A two-dimensional hole gas has two spin branches, with densities $n_1>n_2$, total $n$ and Fermi wave numbers $k_1,k_2$. In this parabolic-band model at zero temperature, the spin splitting follows either a cubic law (coefficient $\beta$) or a linear one ($\alpha$). Both are fitted to the black diamond. You can compare them in two ways.

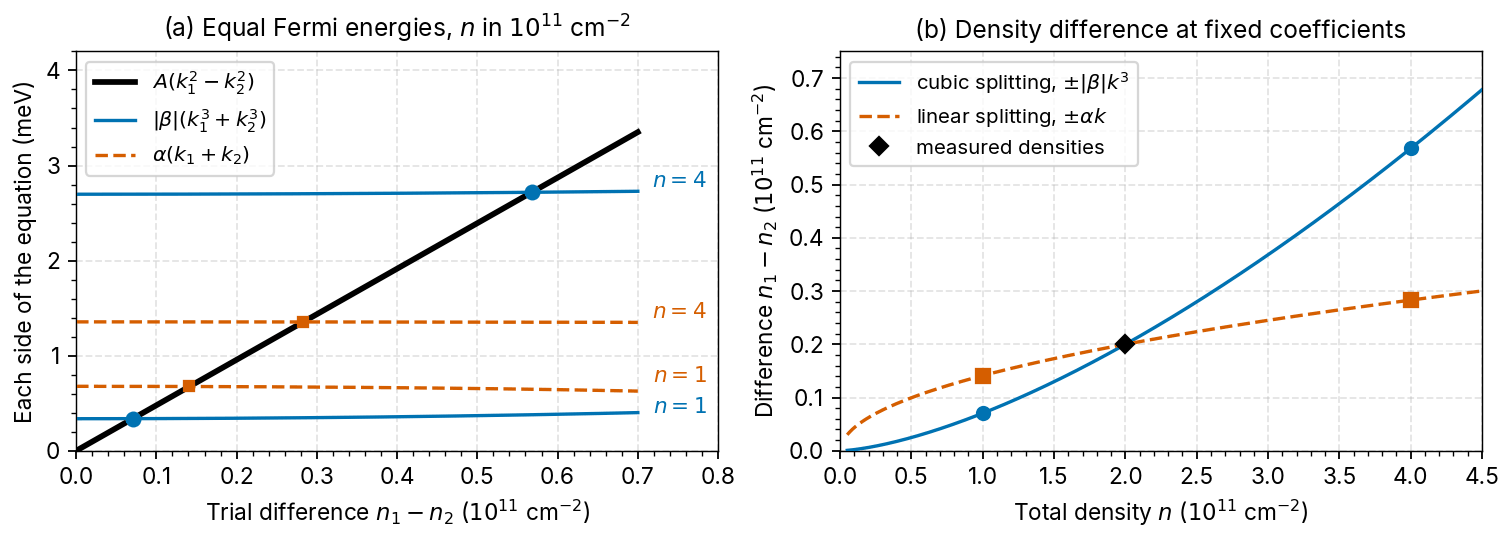

**Crossings, panel (a): best for seeing why the laws differ.** A crossing marks equal Fermi energies in the two branches. Since $k_i^2=4\pi n_i$, the black line depends only on $n_1-n_2$, so it serves every total density. The coloured lines are nearly flat, so their heights set the crossings. From $n=1$ to $n=4$, the blue height grows from about 0.34 to 2.7 meV, a factor of $8=4^{3/2}$. Check the orange pair: its factor gives the power $1/2$. Because the black line is straight through zero, the density differences grow by nearly the same factors.

**Curves, panel (b): best for planning a measurement.** Read the vertical gap between the curves. At $n=1$ it is about 0.07, so an error of $\pm0.05$ in $n_1-n_2$ could blur the choice. Now measure the gap at $n=4$: the same error leaves the laws well separated. This test needs fixed coefficients, so a gate that changes $n$ must not also change the electric field in the well.